Dear colleague,

Your configuration-interaction code returns three averages for the silicon dot: kinetic energy $T$, confinement energy $V$ and repulsion energy $W$. At zero magnetic field they obey

$$2(T-V)+W=0,\qquad V=\frac E2-\frac W4 .$$

Below I derive this relation, follow it from weak to strong repulsion, and give two exact states against which you can test the code.

## The relation and its premises

Take $N$ electrons in a plane, in one valley, with isotropic mass $m$, confinement $\tfrac12 m\omega^2r^2$ and repulsion $g/r_{ij}$, where $g=e^2/(4\pi\epsilon_0\epsilon_r)$. There is no spin-orbit coupling, and no gate screens the repulsion. Let $\Phi$ be a normalised bound eigenstate with finite averages. The stretched state $b^{-N}\Phi(\mathbf r/b)$ is also normalised and has energy

$$E(b)=\frac{T}{b^2}+b^2V+\frac{W}{b},\qquad E'(1)=-2(T-V)-W .$$

The energy is stationary at an eigenstate, so $E'(1)=0$. This is the virial relation, and inserting $T=V-W/2$ into $E=T+V+W$ gives the second form.

For an approximate state, define the residual $\mathcal R=2(T-V)+W=-E'(1)$. If $\mathcal R>0$, a slight dilation lowers the energy; if $\mathcal R<0$, a slight contraction does.

## One parameter controls everything

With $\ell=\sqrt{\hbar/(m\omega)}$ as the unit of length and $\hbar\omega$ as the unit of energy, the Hamiltonian contains one parameter besides $N$:

$$\lambda=\frac{g}{\ell\hbar\omega}=\frac{\ell}{a^*}=\frac{g\,m^{1/2}}{\hbar^{3/2}\omega^{1/2}},\qquad a^*=\frac{\hbar^2}{mg}.$$

Hence $E=\hbar\omega f(\lambda)$. For a level followed smoothly in $\lambda$, the Hellmann–Feynman theorem gives $W=\hbar\omega\,\lambda f'(\lambda)$. The virial relation then supplies the other two averages:

$$V=\frac E2-\frac W4,\qquad T=V-\frac W2 .$$

Lowering $\omega$, raising $m$ or lowering $\epsilon_r$, with the other two fixed, increases $\lambda$. The opposite changes decrease it.

From here on $N=2$, in the singlet ground state. The centre of mass contributes $\hbar\omega$, half kinetic and half confinement. With $\rho=r_{12}/\ell$, the relative motion at zero angular momentum has the Hamiltonian

$$h=-\nabla_\rho^2+\frac{\rho^2}{4}+\frac{\lambda}{\rho}$$

in units of $\hbar\omega$.

## Weak repulsion: $\lambda\to0$

The unperturbed relative density is proportional to $e^{-\rho^2/2}$, so $\langle1/\rho\rangle=\sqrt{\pi/2}$. First-order perturbation theory gives $f=2+\sqrt{\pi/2}\,\lambda+O(\lambda^2)$, and therefore

$$\frac{T}{\hbar\omega}=1-\frac{\lambda}{4}\sqrt{\frac\pi2},\quad \frac{V}{\hbar\omega}=1+\frac{\lambda}{4}\sqrt{\frac\pi2},\quad \frac{W}{\hbar\omega}=\lambda\sqrt{\frac\pi2},$$

each up to $O(\lambda^2)$. In ordinary units,

$$E=2\hbar\omega+g\sqrt{\frac{\pi m\omega}{2\hbar}}+\hbar\omega\,O(\lambda^2) .$$

This is the limit of large $\omega$, small $m$ or large $\epsilon_r$.

## Wigner regime: $\lambda\to\infty$

The potential $\rho^2/4+\lambda/\rho$ has its minimum at $\rho_0=(2\lambda)^{1/3}$. Write $s=\rho_0^2=(2\lambda)^{2/3}$. The minimum value is $3s/4$ and the curvature is $3/2$, so the radial zero-point energy is $\sqrt3/2$.

Three terms contribute at order $1/s$:

- The radial equation for $\sqrt\rho\,\psi$ contains $-1/(4\rho^2)$, which gives $-1/(4s)$.
- The quartic term $x^4/(2s)$, with $x=\rho-\rho_0$ and $\langle x^4\rangle=1$, gives $+1/(2s)$.
- The cubic term $-x^3/(2\sqrt s)$ gives $-11/(36s)$ in second order, through the first and third excited oscillator states.

Their sum is $-1/(18s)$:

$$f=\frac{3s}{4}+1+\frac{\sqrt3}{2}-\frac{1}{18s}+O(s^{-2}).$$

Since $\lambda\,ds/d\lambda=2s/3$, the averages are, up to $O(s^{-2})$,

$$\frac{T}{\hbar\omega}=\kappa-\frac1{18s},\quad \frac{V}{\hbar\omega}=\frac s4+\kappa-\frac1{27s},\quad \frac{W}{\hbar\omega}=\frac s2+\frac1{27s},\quad \kappa=\frac{2+\sqrt3}{4}.$$

At leading order $V=W/2$, the classical balance. The kinetic energy does not vanish in units of $\hbar\omega$; it tends to $\kappa=$ 0.933. It is small relative to $E$, because $E$ grows as $s$. In ordinary units,

$$E\simeq\frac{3}{2^{4/3}}\left(m\omega^2g^2\right)^{1/3}+\left(1+\frac{\sqrt3}{2}\right)\hbar\omega .$$

This is the limit of small $\omega$, large $m$ or small $\epsilon_r$. The first term does not contain $\hbar$.

## Exact states between the limits

Put $\psi=e^{-\rho^2/4}\sum_{k=0}^n c_k\rho^k$ and let the relative energy be $(n+1)\hbar\omega$. The Schrödinger equation becomes

$$(k+1)^2c_{k+1}+(n+1-k)c_{k-1}=\lambda c_k,\qquad k=0,\dots,n,$$

with $c_{-1}=c_{n+1}=0$. Rescaling the $c_k$ by positive factors turns this into the eigenvalue problem of a symmetric matrix whose nonzero entries are $J_{k,k+1}=J_{k+1,k}=(k+1)\sqrt{n-k}$. By the Perron–Frobenius theorem its largest eigenvalue $\lambda_n$ has a positive eigenvector. The polynomial then has no zero at $\rho\ge0$, and $\psi$ is the ground state. So at $\lambda=\lambda_n$ the total energy is exactly $(n+2)\hbar\omega$.

For $n=1$ this gives $\lambda_1=1$ and $\psi=(1+\rho)e^{-\rho^2/4}$. The averages follow from

$$\frac{T}{\hbar\omega}=\frac12+\frac{\int\rho\,\psi'^2d\rho}{\int\rho\,\psi^2d\rho},\quad \frac{V}{\hbar\omega}=\frac12+\frac{\int\rho^3\psi^2d\rho}{4\int\rho\,\psi^2d\rho},\quad \frac{W}{\hbar\omega}=\lambda\frac{\int\psi^2d\rho}{\int\rho\,\psi^2d\rho},$$

with all integrals from 0 to $\infty$.

## Numbers for the silicon model

I take an assumed mass $m=$ 0.2 $m_e$ and the compiled static dielectric constant $\epsilon_r=$ 11.7 (Ioffe Institute, 300 K). Then $a^*=$ 3.10 nm, and $\hbar\omega=E^*/\lambda^2$ with $E^*=\hbar^2/(ma^{*2})=$ 39.8 meV. These are results of the model dot.

| Quantity | Exact, $n=1$ | Exact, $n=9$ | Wigner expansion at $\lambda_9$ |
|---|---:|---:|---:|
| $\lambda$ | 1 | 21.27 | 21.27 |
| $\hbar\omega$ (meV) | 39.8 | 0.0879 | 0.0879 |
| $\ell$ (nm) | 3.10 | 65.8 | 65.8 |
| $T/\hbar\omega$ | 0.8862 | 0.9279 | 0.9285 |
| $V/\hbar\omega$ | 1.295 | 3.976 | 3.976 |
| $W/\hbar\omega$ | 0.8184 | 6.096 | 6.096 |
| $E/\hbar\omega$ | 3 | 11 | 11.000 |
| $T/E$ | 0.295 | 0.0844 | 0.0844 |

At $\lambda=1$, $T/\hbar\omega$ lies below both of its limits, 1 and $\kappa$. At $\lambda_9$ the classical separation $\rho_0\ell$ is 230 nm and the total energy is 0.967 meV.

## Where the crossovers lie

**Repulsion overtakes kinetic energy.** Setting $W=T$ in the first-order weak expansion gives $\lambda=\tfrac45\sqrt{2/\pi}=$ 0.638. The leading Wigner terms give $s=2\kappa$, or $\lambda=$ 1.27. The exact state at $\lambda=1$ lies between these estimates and has $W/T=$ 0.923. The two estimates correspond to $\hbar\omega=$ 97.6 meV and 24.5 meV.

**Kinetic energy becomes a small share.** For a chosen share $\tau=T/E$, the Wigner expansion through order $s^0$ gives

$$s=\frac{4\kappa}{3}\left(\frac1\tau-2\right),\qquad \lambda=\frac{s^{3/2}}2 .$$

With $\tau=$ 0.1, this is $\lambda=$ 15.7, or $\hbar\omega=$ 0.161 meV and $\ell=$ 48.6 nm.

The plot below shows how the energy of the two-electron singlet ground state is divided among $T$, $V$ and $W$ as $\lambda$ varies, with curves from the Wigner expansion through order $1/s$ and points from the exact states at $\lambda_1$ and $\lambda_9$. With increasing $\lambda$, $W$ overtakes first $T$ and then $V$, while $T/E$ falls below the chosen share $\tau=$ 0.1. The exact points lie close to the curves even at $\lambda=1$.

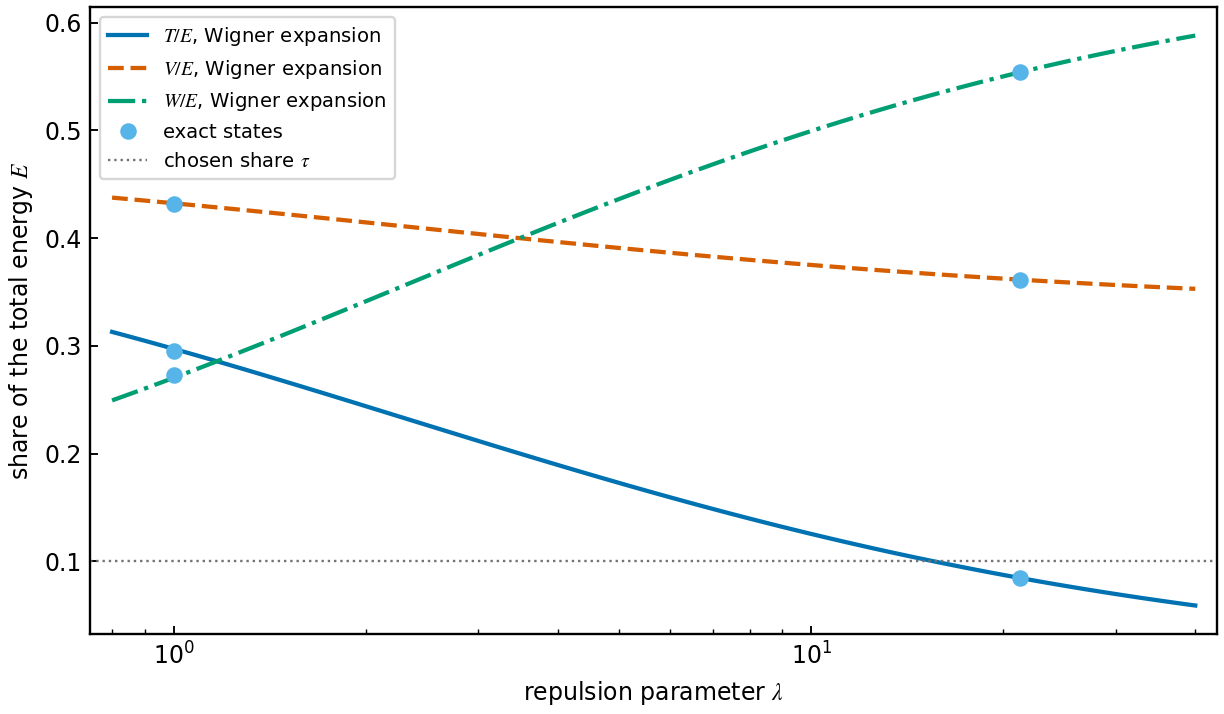

## Using the check

In the Wigner regime, compare $\mathcal R$ with $T$ as well as with $E$. If you infer $T$ from $V-W/2$, a small relative error in $V$ alone is multiplied by $V/T$, which is 4.28 at $\lambda_9$.

A zero residual is necessary for an eigenstate but does not prove convergence. Stretch the noninteracting ground state by $b$ at $\lambda=1$; its energy is

$$\frac{E(b)}{\hbar\omega}=\frac1{b^2}+b^2+\frac1b\sqrt{\frac\pi2}.$$

At the minimum, $b=$ 1.14, the residual vanishes, yet the energy is 3.168 $\hbar\omega$ instead of the exact $3\hbar\omega$. Test your code against both the residual and the exact energies at $\lambda_1$ and $\lambda_9$.